\textbf{Student.} Take hydrogen in its $2p$, $m=-1$ state in a field of 1 atomic unit. If I change the field, the nuclear charge or the confinement, must I find a new phase before I can predict the fixed-phase energy?

\textbf{Lecturer.} No. Use atomic units, a fixed nucleus of charge $Z$ and a nonrelativistic electron of charge $-1$, with the spin term omitted. The field $B>0$ points along $z$, $s$ is the distance from the axis, $\varphi$ the azimuth, and $r^2=s^2+z^2$. In the symmetric gauge, with an optional trap of frequency $w$,
\begin{equation}
H=\tfrac12(-i\nabla+\mathbf A)^2-\frac Zr+\tfrac12w^2s^2,\qquad \mathbf A=\tfrac12Bs\,\mathbf e_\varphi .
\end{equation}
Our reference case is $Z=1$, $B=1$, $w=0$, $m=-1$. Write $\Psi=fe^{i\Phi}$ with real $f$. Minimising the energy over $f$ at fixed $\Phi$ gives the fixed-phase energy $E$, the lowest eigenvalue of $-\tfrac12\nabla^2+U$, where
\begin{equation}
U=\tfrac12|\nabla\Phi+\mathbf A|^2-\frac Zr+\tfrac12w^2s^2 .
\end{equation}
For $\Phi=m\varphi$ we have $\nabla\Phi+\mathbf A=(m/s+Bs/2)\,\mathbf e_\varphi$, so
\begin{equation}\label{eq:U}
U=\frac{m^2}{2s^2}+\frac{mB}{2}+\frac{B^2s^2}{8}-\frac Zr+\tfrac12w^2s^2 .
\end{equation}

\textbf{Student.} You optimised the amplitude and guessed the phase. Why should the guess be right?

\textbf{Lecturer.} The eigenvalue equation for $f$ is the real part of the Schr\"odinger equation. The imaginary part is
\begin{equation}
\nabla\cdot\bigl[f^2(\nabla\Phi+\mathbf A)\bigr]=0 .
\end{equation}
Suppose the lowest level in $U$ is bound. By the Perron--Frobenius theorem it is nondegenerate and positive off the axis, so $f$ shares the axial symmetry of $U$. The vector in brackets is then azimuthal and independent of $\varphi$, and its divergence vanishes. Thus $fe^{im\varphi}$ is an eigenstate of $H$. Every eigenstate with this $m$ has an amplitude obeying the same real equation, so ours is the lowest. The phase is therefore exact for the lowest bound state of given $m$, whatever $B$, $Z$ and $w$ are. For $m=-1$ that is the state labelled $2p$ at zero field.

\textbf{Student.} That gives me no energy. How do I predict a shift without solving anything?

\textbf{Lecturer.} Each change adds a real potential $\Delta U$. Use the old amplitude as a trial function in the new problem, and the new amplitude in the old one. The variational principle gives
\begin{equation}\label{eq:bounds}
\langle\Delta U\rangle_{\rm new}\le\Delta E\le\langle\Delta U\rangle_{\rm old}.
\end{equation}
If $\Delta U$ has one sign everywhere, $\Delta E$ has that sign.

For sizes, drop the nucleus and the motion along $z$. What remains is a parabolic dot, with $f=s^{|m|}e^{-\Omega s^2/2}$ and the Fock--Darwin energy
\begin{equation}\label{eq:FD}
E_{\rm FD}=(|m|+1)\,\Omega+\frac{mB}{2},\qquad \Omega=\sqrt{w^2+B^2/4}.
\end{equation}
For $|m|=1$ and $w=0$ this Landau orbital has $\langle s^2\rangle=4/B$. As a first estimate, replace $s^2$ by $4/B$ and $1/r$ by $\sqrt B/2$ in $\Delta U$. Far along the axis the Coulomb term vanishes, so $E_{\rm FD}$ is also the continuum threshold for the given $m$.

\textbf{Student.} First change: turn $m=-1$ into $m=+1$. The centrifugal term stays the same, so I expect no shift.

\textbf{Lecturer.} The term $mB/2$ in Eq.~\eqref{eq:U} changes sign. Hence $\Delta U=B$ is a constant, the bounds \eqref{eq:bounds} coincide, and $\Delta E=+B$ with the amplitude unchanged.

\textbf{Student.} Couldn't that lift the level into the continuum?

\textbf{Lecturer.} $H$ conserves $m$, and by Eq.~\eqref{eq:FD} the threshold moves from $B/2$ to $3B/2$. The binding energy $E_{\rm FD}-E$ stays the same.

\textbf{Student.} Second change: back at $m=-1$, raise the field by $\delta B=0.1$. Now $mB/2$ falls, so the energy should fall.

\textbf{Lecturer.} The diamagnetic term competes with it:
\begin{equation}\label{eq:field}
\Delta U=-\frac{\delta B}{2}+\frac{(B+\delta B)^2-B^2}{8}\,s^2,\qquad
\frac{\partial E}{\partial B}=-\frac12+\frac B4\langle s^2\rangle ,
\end{equation}
where the slope follows from the Hellmann--Feynman theorem. It is positive when $B\langle s^2\rangle>2$. The Landau orbital has $B\langle s^2\rangle=4$, so the nucleus would have to shrink the mean square radius to less than half for you to be right. I predict a rise, with a first estimate of $0.055$ hartree.

\textbf{Student.} Third, raise the charge by $\delta Z=0.1$. A tighter cloud costs kinetic and centrifugal energy. Might that cost win?

\textbf{Lecturer.} It cannot, because $\Delta U=-\delta Z/r$ is negative everywhere. The old amplitude already lowers the energy, and relaxation lowers it further. The first estimate is $-0.050$ hartree.

\textbf{Student.} Fourth, switch on the trap with $w=0.2$. Isn't that just a stronger field?

\textbf{Lecturer.} For the amplitude it is, since the $s^2$ terms combine into those of a field $B_*=\sqrt{B^2+4w^2}$. The term $mB/2$ keeps the actual field, so
\begin{equation}
E(B,w)=E(B_*,0)+\tfrac12m\,(B-B_*).
\end{equation}
Here $\Delta U=w^2s^2/2$ has no negative part. The energy rises, by an estimated $2w^2/B=0.080$ hartree.

\textbf{Student.} Fifth, leave $H$ alone and spoil the phase: $\Phi=m\varphi+\epsilon s^2/2$ with $\epsilon=0.1$. A term linear in $\epsilon$ would let me lower the energy by choosing its sign.

\textbf{Lecturer.} The added gradient $\epsilon s\,\mathbf e_s$ is perpendicular to the azimuthal vector, so the cross term vanishes:
\begin{equation}
\Delta U=\tfrac12\epsilon^2s^2 .
\end{equation}
This phase acts on the amplitude like a trap with $w=|\epsilon|$. Because $H$ is unchanged, the shift is a fixed-phase error, positive for either sign of $\epsilon$. Its first estimate is $2\epsilon^2/B=0.020$ hartree.

\textbf{Student.} Those estimates borrow an orbital that knows nothing of the nucleus. I want the calculation.

\textbf{Lecturer.} Expand $f$ in the sixteen functions $g_i=s\,e^{-a_is^2-b_iz^2}$, with $b_i=2^p/32$ for $p=0,\dots,7$ and with $a_i-b_i$ equal to $1/8$ or $1/4$. Put $a=a_i+a_j$, $b=b_i+b_j$ and $k=1-b/a$. The overlap and the matrix elements of $T=-\tfrac12\nabla^2+1/(2s^2)$, $s^2$ and $1/r$ are
\begin{equation}
S_{ij}=\frac{\pi^{3/2}}{a^2\sqrt b},\qquad
\frac{T_{ij}}{S_{ij}}=\frac{4a_ia_j}{a}+\frac{b_ib_j}{b},\qquad
\frac{(s^2)_{ij}}{S_{ij}}=\frac2a,
\end{equation}
\begin{equation}
\frac{(1/r)_{ij}}{S_{ij}}=\sqrt{\frac b\pi}\;\frac1k\left[(1+k)\frac{\mathrm{artanh}\sqrt k}{\sqrt k}-1\right].
\end{equation}
The lowest root of the generalised eigenvalue problem is $E=0.0435$ hartree. This upper bound lies below the threshold $B/2$, so the state is bound, as we supposed. Differentiating the root with respect to the coefficients of $s^2$ and $1/r$ gives $\langle s^2\rangle=3.29$ and $\langle1/r\rangle=0.557$. These moments fix $\langle\Delta U\rangle_{\rm old}$, and solving each changed problem in the same basis gives $\Delta E$. In hartree:

\begin{center}
\begin{tabular}{lrrr}
\hline
Change & First estimate & $\langle\Delta U\rangle_{\rm old}$ & $\Delta E$ \\
\hline
$m\to+1$ & $1.000$ & $1.0000$ & $1.0000$ \\
$\delta B=0.1$ & $0.055$ & $0.0363$ & $0.0327$ \\
$\delta Z=0.1$ & $-0.050$ & $-0.0557$ & $-0.0563$ \\
$w=0.2$ & $0.080$ & $0.0657$ & $0.0636$ \\
$\epsilon=0.1$ & $0.020$ & $0.0164$ & $0.0163$ \\
\hline
\end{tabular}
\end{center}

Every predicted sign holds, and in the last four rows relaxation puts $\Delta E$ below $\langle\Delta U\rangle_{\rm old}$. The nucleus reduces $B\langle s^2\rangle$ below 4 but leaves it above 2. The first estimates for field, trap and phase are therefore too large, while the field still raises the energy.

\textbf{Student.} A difference of two upper bounds is not a bound. Can you check the field response another way?

\textbf{Lecturer.} The entries are those of this basis, so test it against a relation it does not have built in. At $w=0$, rescaling lengths by $Z$ gives $E(Z,B)=Z^2E(1,B/Z^2)$. Differentiate with respect to $Z$ and use $\partial E/\partial Z=-\langle1/r\rangle$:
\begin{equation}
\frac{\partial E}{\partial B}=\frac1B\left(E+\frac Z2\Bigl\langle\frac1r\Bigr\rangle\right).
\end{equation}
This gives $0.322$, and Eq.~\eqref{eq:field} gives $0.322$. They agree within one percent.

\textbf{Student.} Then the stronger field raises the level and loosens the atom.

\textbf{Lecturer.} It raises the level by $0.0327$ hartree, but it raises the threshold by more, $\delta B/2=0.0500$ hartree. The binding energy grows from $0.457$ to $0.474$ hartree.

The threshold outruns the level over the whole range plotted: its shift $\delta B/2$ stays above $\langle\Delta U\rangle_{\rm old}$, the upper bound on $\Delta E$ in our basis, as the field rises from $B=1$ at $Z=1$, $w=0$ and $m=-1$. The calculated shift at $\delta B=0.1$, shown as a point, lies just below that bound. The first estimate, which ignores the nucleus, runs above the threshold shift and would wrongly have told you that the atom loosens.

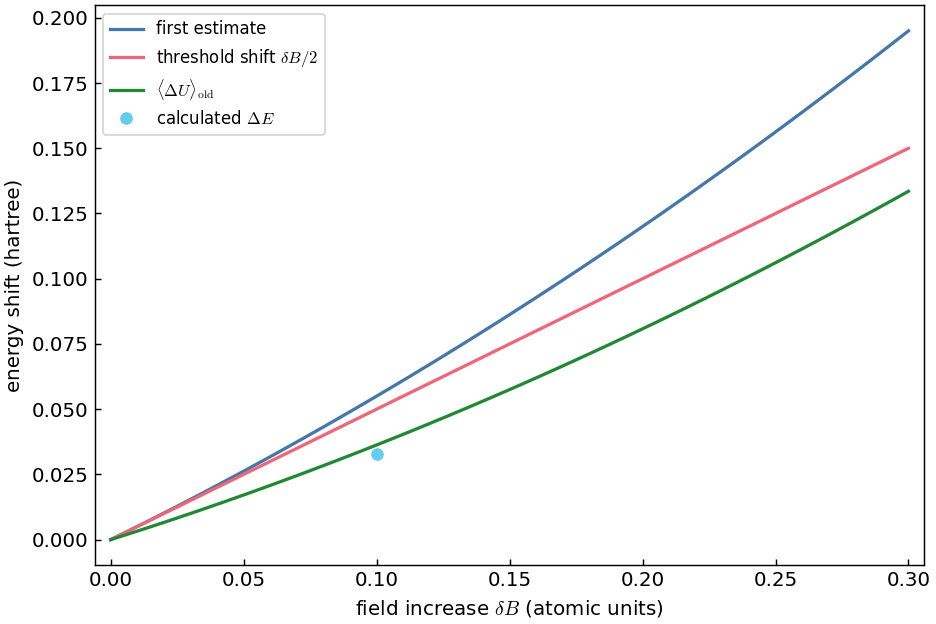

